\section{Growth model and premises}

A host crystal grows by one complete monolayer (ML) per cycle. Solute amounts are counted in ML: an amount of 1 fills every site of one atomic layer, so the amount in a layer equals its solute fraction. In cycle $n\ge1$ a fresh layer with solute fraction $f_n$ lands on the surface layer, whose fraction is $s_{n-1}$. The two layers exchange atoms. The lower one is then buried with fraction $x_n$. The upper one, with fraction $s_n$, is the new surface, or floating layer.

The supply is $f_n=x_0$ for $1\le n\le M$ and $f_n=0$ in the cap, $n>M$. The symbol $x_0$ is reserved for the nominal fraction, $0<x_0<1$. The prelayer is the amount $s_0$, placed on sites of the top layer of an otherwise solute-free substrate. The profile is called abrupt if $x_n=x_0$ for $1\le n\le M$ and $x_n=0$ for $n>M$.

\begin{itemize}
\item[(A1)] No solute desorbs or forms clusters, and each layer is laterally uniform.
\item[(A2)] Exchange is confined to the two uppermost layers. A buried layer is frozen.
\item[(A3)] After the exchange the upper layer holds a fraction $R$ of the solute in the two layers, $0<R<1$, and $R$ does not depend on how much solute there is.
\end{itemize}

Premises (A1) and (A2) are kept throughout. They give the balance
\begin{equation}
s_n+x_n=s_{n-1}+f_n .
\label{eq:balance}
\end{equation}
Premise (A3) is the one to be dropped.

\section{The dose for constant $R$}

Under (A3), $s_n=R(s_{n-1}+f_n)$ and $x_n=(1-R)(s_{n-1}+f_n)$. Their ratio is fixed:
\begin{equation}
s_n=Kx_n,\qquad K=\frac{R}{1-R}.
\label{eq:linear}
\end{equation}
For $f_n=x_0$ the recursion for $s_n$ has the fixed point
\begin{equation}
s_{\mathrm{lin}}=Kx_0=\frac{x_0R}{1-R},
\label{eq:slin}
\end{equation}
called the linear dose below. Each cycle multiplies the distance from the fixed point by $R$, so for $1\le n\le M$
\begin{equation}
s_n=s_{\mathrm{lin}}+R^{n}(s_0-s_{\mathrm{lin}}),\qquad
x_n=x_0+(1-R)R^{n-1}(s_0-s_{\mathrm{lin}}).
\label{eq:linprofile}
\end{equation}
The choice $s_0=s_{\mathrm{lin}}$ gives $x_n=x_0$ from the first layer on. An amount $s_r$ left floating when the supply stops produces the tail $x_{M+k}=(1-R)R^{k-1}s_r$. An abrupt closing interface therefore requires the removal of the whole floating layer, which is again $s_{\mathrm{lin}}$.

\section{Where the assumption enters}

Replace \eqref{eq:linear} by a general partition law
\begin{equation}
s_n=g(x_n),\qquad g(0)=0,
\label{eq:general}
\end{equation}
with $g$ strictly increasing. The balance \eqref{eq:balance} becomes
\begin{equation}
x_n+g(x_n)=s_{n-1}+f_n .
\label{eq:map}
\end{equation}
The left side increases strictly with $x_n$, so the right side determines $x_n$ uniquely. Three consequences follow.

\begin{enumerate}
\item The first layer has $x_1=x_0$ if and only if $s_0=g(x_0)$.
\item With that dose $s_1=g(x_1)=s_0$. The second cycle repeats the first, and by induction $x_n=x_0$ and $s_n=g(x_0)$ up to $n=M$.
\item With no supply, $x_{M+1}=0$ if and only if no solute is left floating. The amount to remove is $s_M=g(x_0)$.
\end{enumerate}

The existence of a dose that makes the step abrupt, and the equality of the amounts deposited and removed, thus hold for any such $g$. The sharp dose is
\begin{equation}
s_*=g(x_0).
\label{eq:sharp}
\end{equation}
Premise (A3) enters at one place: it sets $g(x_0)$ equal to $Kx_0$. A straight line cannot hold up to arbitrary $x_0$ when $K>1$, because for $x_0>1/K$ it asks the floating layer to hold more atoms than it has sites.

\section{Partition on a finite number of sites}

In place of (A3) take the following premise.

\begin{itemize}
\item[(A3$'$)] The two uppermost layers reach exchange equilibrium at temperature $T$ in each cycle. They have equal numbers of sites, each occupied by one host or one solute atom, and each layer is an ideal mixture. Moving a solute atom from the lower layer to the upper one, in exchange for a host atom, lowers the energy by $E_s>0$.
\end{itemize}

Up to terms fixed by the sum $s+x$, the free energy of the two layers per surface site is
\begin{equation}
F=-E_s\,s+k_BT\,[\varphi(s)+\varphi(x)],\qquad
\varphi(y)=y\ln y+(1-y)\ln(1-y).
\label{eq:free}
\end{equation}
Exchange conserves $s+x$, so equilibrium requires $\partial F/\partial s=\partial F/\partial x$. Since $\varphi''=1/[y(1-y)]>0$, this stationary point is the minimum. With $\varphi'=\ln[y/(1-y)]$ it is the Langmuir--McLean relation
\begin{equation}
\frac{s}{1-s}=K\,\frac{x}{1-x},\qquad K=\exp\frac{E_s}{k_BT}.
\label{eq:mclean}
\end{equation}
The factors $1-s$ and $1-x$ count the host atoms available as exchange partners. Solving for either variable gives
\begin{equation}
g(x)=\frac{Kx}{1+bx},\qquad x=\frac{s}{K-bs},\qquad b=K-1>0 .
\label{eq:isotherm}
\end{equation}
This $g$ increases strictly from $g(0)=0$ to $g(1)=1$, so \eqref{eq:sharp} applies. Its slope at $x=0$ is $K$. The constant-$R$ model is therefore the dilute limit of (A3$'$), and from here on $R$ denotes the dilute value $K/(1+K)$. The two models are compared at equal $K$.

At finite composition the fraction that goes to the upper layer is
\begin{equation}
R_{\mathrm{eff}}(x)=\frac{g(x)}{g(x)+x}=\frac{K}{K+1+bx},
\label{eq:reff}
\end{equation}
which falls as the surface fills.

\section{The corrected dose}

Define the saturation parameter
\begin{equation}
\varepsilon=bx_0=\frac{2R-1}{1-R}\,x_0=s_{\mathrm{lin}}-x_0 .
\label{eq:eps}
\end{equation}
Equations \eqref{eq:sharp} and \eqref{eq:isotherm} give
\begin{equation}
s_*=\frac{s_{\mathrm{lin}}}{1+\varepsilon}
=\frac{x_0R}{1-R+(2R-1)x_0}
=\frac{x_0R_{\mathrm{eff}}(x_0)}{1-R_{\mathrm{eff}}(x_0)} .
\label{eq:sstar}
\end{equation}
The form of \eqref{eq:slin} survives if the segregation ratio is taken at the working composition.

Use the identity $1/(1+\varepsilon)=1-\varepsilon+\varepsilon^2/(1+\varepsilon)$ and keep the first two terms. The dose with its first correction is
\begin{equation}
s^{(1)}=s_{\mathrm{lin}}(1-\varepsilon)
=\frac{x_0R}{1-R}-\frac{x_0^2\,R\,(2R-1)}{(1-R)^2}.
\label{eq:first}
\end{equation}
The errors of the two approximations follow without further expansion:
\begin{equation}
\frac{s_{\mathrm{lin}}}{s_*}=1+\varepsilon,\qquad
\frac{s^{(1)}}{s_*}=1-\varepsilon^2 .
\label{eq:errors}
\end{equation}
The linear dose is too large by the fraction $\varepsilon$ of the sharp dose. The first-order dose is too small by the fraction $\varepsilon^2$, and is the closer of the two for $\varepsilon<1$.

By \eqref{eq:eps}, the expansion parameter is the linear dose minus the nominal fraction. For $K\gg1$ a dilute alloy, $x_0\ll1$, is thus not sufficient for \eqref{eq:slin}: the floating layer must be dilute too. The linear dose exceeds $s_*$ by no more than a relative tolerance $\eta$ if and only if
\begin{equation}
x_0\le\frac{\eta}{K-1}.
\label{eq:tolerance}
\end{equation}

\section{The profile left by a wrong dose}

\subsection*{Recursion for the deviations}

Let the crystal obey (A3$'$), and let $0\le s_0\le1$ with $s_0\ne s_*$. For $n\le M$ define $d_n=s_n-s_*$ and $e_n=x_n-x_0$. The balance \eqref{eq:balance} reads
\begin{equation}
d_{n-1}=d_n+e_n .
\label{eq:devbalance}
\end{equation}
Take the difference of the inverse relation in \eqref{eq:isotherm} at $s_n$ and at $s_*$:
\begin{equation}
e_n=\frac{K\,d_n}{(K-bs_n)(K-bs_*)} .
\end{equation}
Since $K-bs_*=K/(1+\varepsilon)$, this is $e_n=d_n/m_n$ with
\begin{equation}
m_n=\frac{K-bs_n}{1+\varepsilon}=m_*-c\,d_n,\qquad
m_*=\frac{K}{(1+\varepsilon)^2},\qquad c=\frac{b}{1+\varepsilon}.
\label{eq:m}
\end{equation}
The same formula defines $m_0$. Insertion into \eqref{eq:devbalance} gives
\begin{equation}
d_n=\frac{m_n}{1+m_n}\,d_{n-1}.
\label{eq:decay}
\end{equation}
For $0\le s_n\le1$ the number $m_n$ lies between $1/(1+\varepsilon)$ and $K/(1+\varepsilon)$. Hence $d_n$ keeps its sign and shrinks monotonically, with limit zero in a thick layer. Summing \eqref{eq:devbalance} gives
\begin{equation}
\sum_{n=1}^{M}e_n=d_0-d_M\;\longrightarrow\;d_0\qquad(M\to\infty).
\label{eq:sumrule}
\end{equation}
A thick layer takes up the whole dosing error. With no prelayer, $d_0=-s_*$ and the layer lacks the amount $s_*$. With the linear dose, which fits on the surface for $Kx_0\le1$,
\begin{equation}
d_0=s_{\mathrm{lin}}-s_*=\varepsilon s_*,\qquad
m_0=K\,\frac{1-\varepsilon}{1+\varepsilon}.
\label{eq:d0}
\end{equation}
The linear dose therefore turns a deficit into a surplus that is $\varepsilon$ times as large.

\subsection*{Height of the overshoot}

For $d_0>0$ the ratio $e_n=d_n/m_n$ falls with $n$, so the first layer is the richest. Put $d_1=d_0-e_1$ into $d_1=m_1e_1$:
\begin{equation}
c\,e_1^2+(1+m_0)\,e_1-d_0=0 .
\end{equation}
The positive root is
\begin{equation}
e_1=\frac{2d_0}{1+m_0+\sqrt{(1+m_0)^2+4c\,d_0}} .
\label{eq:e1}
\end{equation}
The quadratic also shows that $e_1<d_0/m_0$. For the linear dose, \eqref{eq:d0} then gives a bound and, for $x_0\to0$ at fixed $K$, the leading term:
\begin{equation}
\frac{e_1}{x_0}<\frac{\varepsilon}{1-\varepsilon},\qquad
\frac{e_1}{x_0}=R\,\varepsilon+O(\varepsilon^2).
\label{eq:overshoot}
\end{equation}
The composition still jumps within one layer, but it jumps to a value above $x_0$.

\subsection*{Depth of the overshoot}

Let $h$ be the layer spacing. As $d_n\to0$, $m_n\to m_*$, and \eqref{eq:decay} becomes a geometric decay. Its length $\ell$, and the length $\ell_0$ that belongs to \eqref{eq:linprofile}, are
\begin{equation}
\ell=\frac{h}{\ln(1+1/m_*)},\qquad
\ell_0=\frac{h}{\ln(1+1/K)} .
\label{eq:lengths}
\end{equation}
Because $m_*<K$, saturation shortens the decay: $\ell<\ell_0$.

To count layers at finite $d_n$, note that each cycle lowers $d$ by $d/m$, and define
\begin{equation}
J(d)=\int_d^{d_0}\frac{m_*-c\,u}{u}\,du
=m_*\ln\frac{d_0}{d}-c\,(d_0-d).
\label{eq:J}
\end{equation}
With $d_{n-1}/d_n=1+1/m_n$ and $c\,d_n=m_*-m_n$, one cycle raises $J$ by
\begin{equation}
J(d_n)-J(d_{n-1})=1-m_*\left[\frac1{m_n}-\ln\left(1+\frac1{m_n}\right)\right].
\end{equation}
For $y>0$, $0<y-\ln(1+y)<y^2/2$. Also, $m_n$ lies between $m_0$ and $m_*$. Summing over $n$ cycles therefore gives
\begin{equation}
n(1-\delta)<J(d_n)<n,\qquad
\delta=\frac{m_*}{2\,[\min(m_0,m_*)]^2}.
\label{eq:bounds}
\end{equation}
So $J$ counts layers with a relative error below $\delta$. Let $n_{1/2}$ be the first cycle at which at least half of the dosing error has been buried. For $\delta<1$,
\begin{equation}
J_{1/2}<n_{1/2}<\frac{J_{1/2}}{1-\delta}+1,\qquad
J_{1/2}=m_*\ln2-\frac{c\,d_0}{2}.
\label{eq:half}
\end{equation}

\section{The closing interface}

If the layer was started with $s_*$, the floating amount at the end is $s_*$ for every $M$. Removal of $s_{\mathrm{lin}}$ is then impossible: it exceeds what is present by $\varepsilon s_*$.

If the layer was started with $s_{\mathrm{lin}}$, the floating amount at the end is $s_*+d_M$, with $0<d_M<d_0$. The amount to remove is smaller than the amount deposited and depends on the thickness. Equation \eqref{eq:bounds} at $n=M$ brackets $d_M$.

An amount $s_r>0$ left on the surface enters the cap. Equations \eqref{eq:devbalance}--\eqref{eq:sumrule} and \eqref{eq:J}--\eqref{eq:half} apply there with zero supply, that is, with $s_*\to0$, $m_*\to K$, $c\to b$ and $d_0\to s_r$. A thick cap takes up all of $s_r$, and the bracket \eqref{eq:half} holds with
\begin{equation}
J_{1/2}^{\mathrm{cap}}=K\ln2-\frac{b\,s_r}{2},\qquad
\delta^{\mathrm{cap}}=\frac{K}{2(K-bs_r)^2}.
\label{eq:cap}
\end{equation}
For constant $R$, half of the residue is buried within the depth $\ell_0\ln2$, whatever its amount. With saturation the half-depth depends on $s_r$ through the second term of $J_{1/2}^{\mathrm{cap}}$.

\section{Size of the correction for an Sb prelayer}

Model the n-type Si:Sb layer as a diamond lattice grown along a cube axis, with an assumed lattice parameter $a=0.54$~nm and an assumed segregation energy $E_s=0.40$~eV. All numbers below are results of this model. The growth temperature is $T=700$~K and the target Sb density is $N_D=10^{19}\ \mathrm{cm^{-3}}$.

The lattice has the layer spacing $h=a/4=0.135$~nm, the site density per layer $2/a^2=6.86 \times 10^{14}\ \mathrm{cm^{-2}}$ and the atom density $8/a^3=5.08 \times 10^{22}\ \mathrm{cm^{-3}}$. Hence
\begin{equation}
x_0=1.97 \times 10^{-4},\qquad K=758,\qquad R=0.99868,\qquad \varepsilon=0.149.
\end{equation}

\paragraph{Dose.} Equations \eqref{eq:slin}, \eqref{eq:first} and \eqref{eq:sstar} give
\begin{equation}
\begin{aligned}
s_{\mathrm{lin}}&=0.149\ \mathrm{ML} &&(1.02 \times 10^{14}\ \mathrm{cm^{-2}}),\\
s^{(1)}&=0.127\ \mathrm{ML} &&(8.71 \times 10^{13}\ \mathrm{cm^{-2}}),\\
s_*&=0.130\ \mathrm{ML} &&(8.91 \times 10^{13}\ \mathrm{cm^{-2}}).
\end{aligned}
\end{equation}
The linear dose exceeds the sharp dose by $14.9$\%. The first-order dose falls short of it by $2.22$\%. The segregation ratio itself drops to $R_{\mathrm{eff}}(x_0)=0.99849$, a relative change of $0.020$\%. The dose changes far more because its denominator, $1-R_{\mathrm{eff}}$, exceeds $1-R$ by $14.9$\%.

\paragraph{Equivalent temperature error.} By \eqref{eq:mclean}, the amount $Kx_0<1$ would be the sharp dose at the temperature $T'$ given by
\begin{equation}
\exp\frac{E_s}{k_BT'}=\frac{K(1-x_0)}{1-Kx_0}.
\label{eq:Tprime}
\end{equation}
Here $T'=683$~K. Using the linear dose is equivalent to dosing for a temperature $17$~K below the true one.

\paragraph{Opening interface.} With the linear dose, \eqref{eq:e1} puts the first layer at $1.17 \times 10^{19}\ \mathrm{cm^{-3}}$, which is $17.5$\% above the target. The leading term in \eqref{eq:overshoot} is $14.9$\%. The surplus is $d_0=0.0194$~ML, or $1.33 \times 10^{13}\ \mathrm{cm^{-2}}$. With $m_*=574$ and $\delta=9.1 \times 10^{-4}$, \eqref{eq:half} places the depth that contains half of the surplus between $52.9$ and $53.1$~nm. The far part of the overshoot decays with $\ell=77.6$~nm, against $\ell_0=102$~nm for constant $R$.

\paragraph{Closing interface.} Take $M=800$ layers, a thickness of $108$~nm, started with the linear dose. Equation \eqref{eq:bounds} gives $0.2442<d_M/d_0<0.2445$. The amount to remove is then $0.135$~ML, against $0.149$~ML deposited. Removing $s_*$ instead leaves $3.2 \times 10^{12}\ \mathrm{cm^{-2}}$ of Sb for the cap.

If the layer is started with $s_*$ and nothing is removed, \eqref{eq:cap} puts the half-depth of the tail between $64.3$ and $64.5$~nm. The constant-$R$ value is $71.0$~nm.

\paragraph{Dependence on doping.} At fixed temperature $\varepsilon$ is proportional to $N_D$. In the table the doses are in ML, and the last column is the overshoot \eqref{eq:e1} that the linear dose produces.

\begin{center}
\begin{tabular}{cccccc}
\hline
$N_D$ ($\mathrm{cm^{-3}}$) & $\varepsilon$ & $s_{\mathrm{lin}}$ & $s^{(1)}$ & $s_*$ & $e_1/x_0$ (\%)\\
\hline
$10^{17}$ & $0.00149$ & $0.001493$ & $0.001490$ & $0.001490$ & $0.149$\\
$10^{18}$ & $0.0149$ & $0.01493$ & $0.01470$ & $0.01471$ & $1.51$\\
$10^{19}$ & $0.149$ & $0.1493$ & $0.1270$ & $0.1299$ & $17.5$\\
$5 \times 10^{19}$ & $0.745$ & $0.7463$ & $0.1901$ & $0.4276$ & $287$\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:tolerance}, the linear dose meets a tolerance of $1$\% up to $N_D=6.71 \times 10^{17}\ \mathrm{cm^{-3}}$. It reaches a full monolayer at $N_D=6.70 \times 10^{19}\ \mathrm{cm^{-3}}$, where the sharp dose is $K/(K+b)=0.500$~ML.

The prelayer dose is plotted against $N_D$ in its sharp, linear and first-order forms, at $T=700$~K and $E_s=0.40$~eV. The three agree at low doping, but as the surface fills $s_*$ bends below the straight line $s_{\mathrm{lin}}$. The first-order dose still follows $s_*$ closely at the target density of $10^{19}\ \mathrm{cm^{-3}}$, then passes through a maximum at $\varepsilon=1/2$ and falls toward zero as $\varepsilon$ approaches 1.

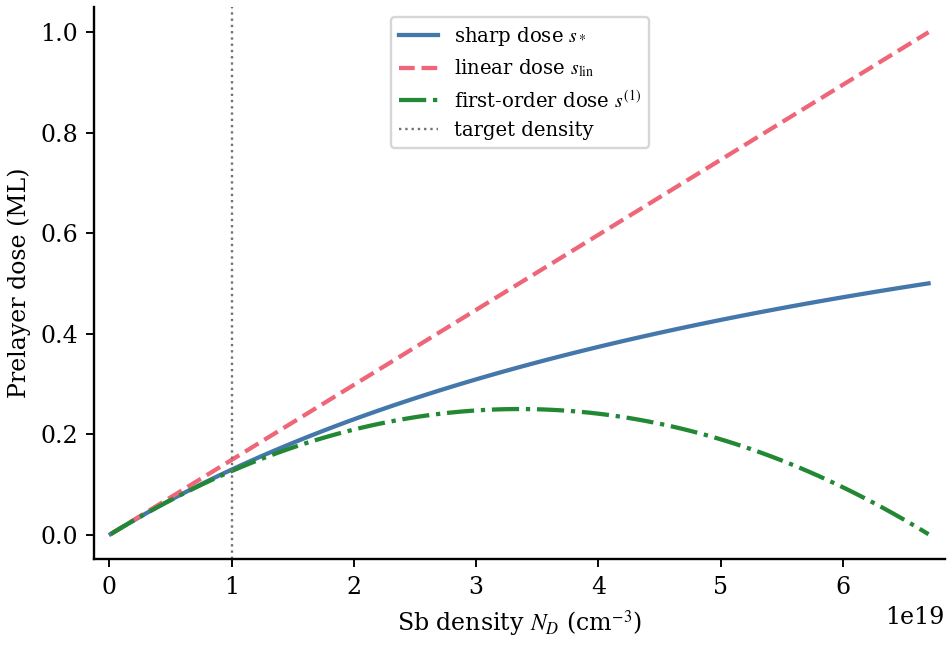

\section{Lateral interaction at the same order}

An interaction between floating atoms also makes the segregation ratio depend on coverage. Add a mean-field term $ws^2/2$ to \eqref{eq:free}, with $w>0$ for repulsion, and write $v=w/k_BT$. The equilibrium condition becomes
\begin{equation}
\frac{s}{1-s}\,\exp(vs)=K\,\frac{x}{1-x}.
\label{eq:lateral}
\end{equation}
The logarithm of the left side has the derivative $1/[s(1-s)]+v\ge4+v$. For $v>-4$, \eqref{eq:lateral} therefore defines a strictly increasing $g$, and \eqref{eq:sharp} still gives the sharp dose.

Insert $s=Kx+a_2x^2+\dots$ and compare the terms in $x^2$:
\begin{equation}
a_2+(1+v)K^2=K .
\end{equation}
Thus $a_2=-K(b+vK)$, and
\begin{equation}
s_*=s_{\mathrm{lin}}\left(1-\varepsilon-v\,s_{\mathrm{lin}}\right)+O(x_0^3).
\label{eq:both}
\end{equation}
Repulsion adds to the saturation correction and attraction opposes it. The two cancel at this order for $v=-(1-1/K)$.

For the model layer at $N_D=10^{19}\ \mathrm{cm^{-3}}$, take an assumed interaction strength $|w|=0.03$~eV, so that $|v|=0.497$. With repulsion, \eqref{eq:both} gives $0.116$~ML and the root of \eqref{eq:lateral} is $0.123$~ML. With attraction, \eqref{eq:both} gives $0.1381$~ML and the root is $0.1379$~ML. For both signs the sharp dose stays below the linear dose, which exceeds it by $21$\% with repulsion and by $8.3$\% with attraction.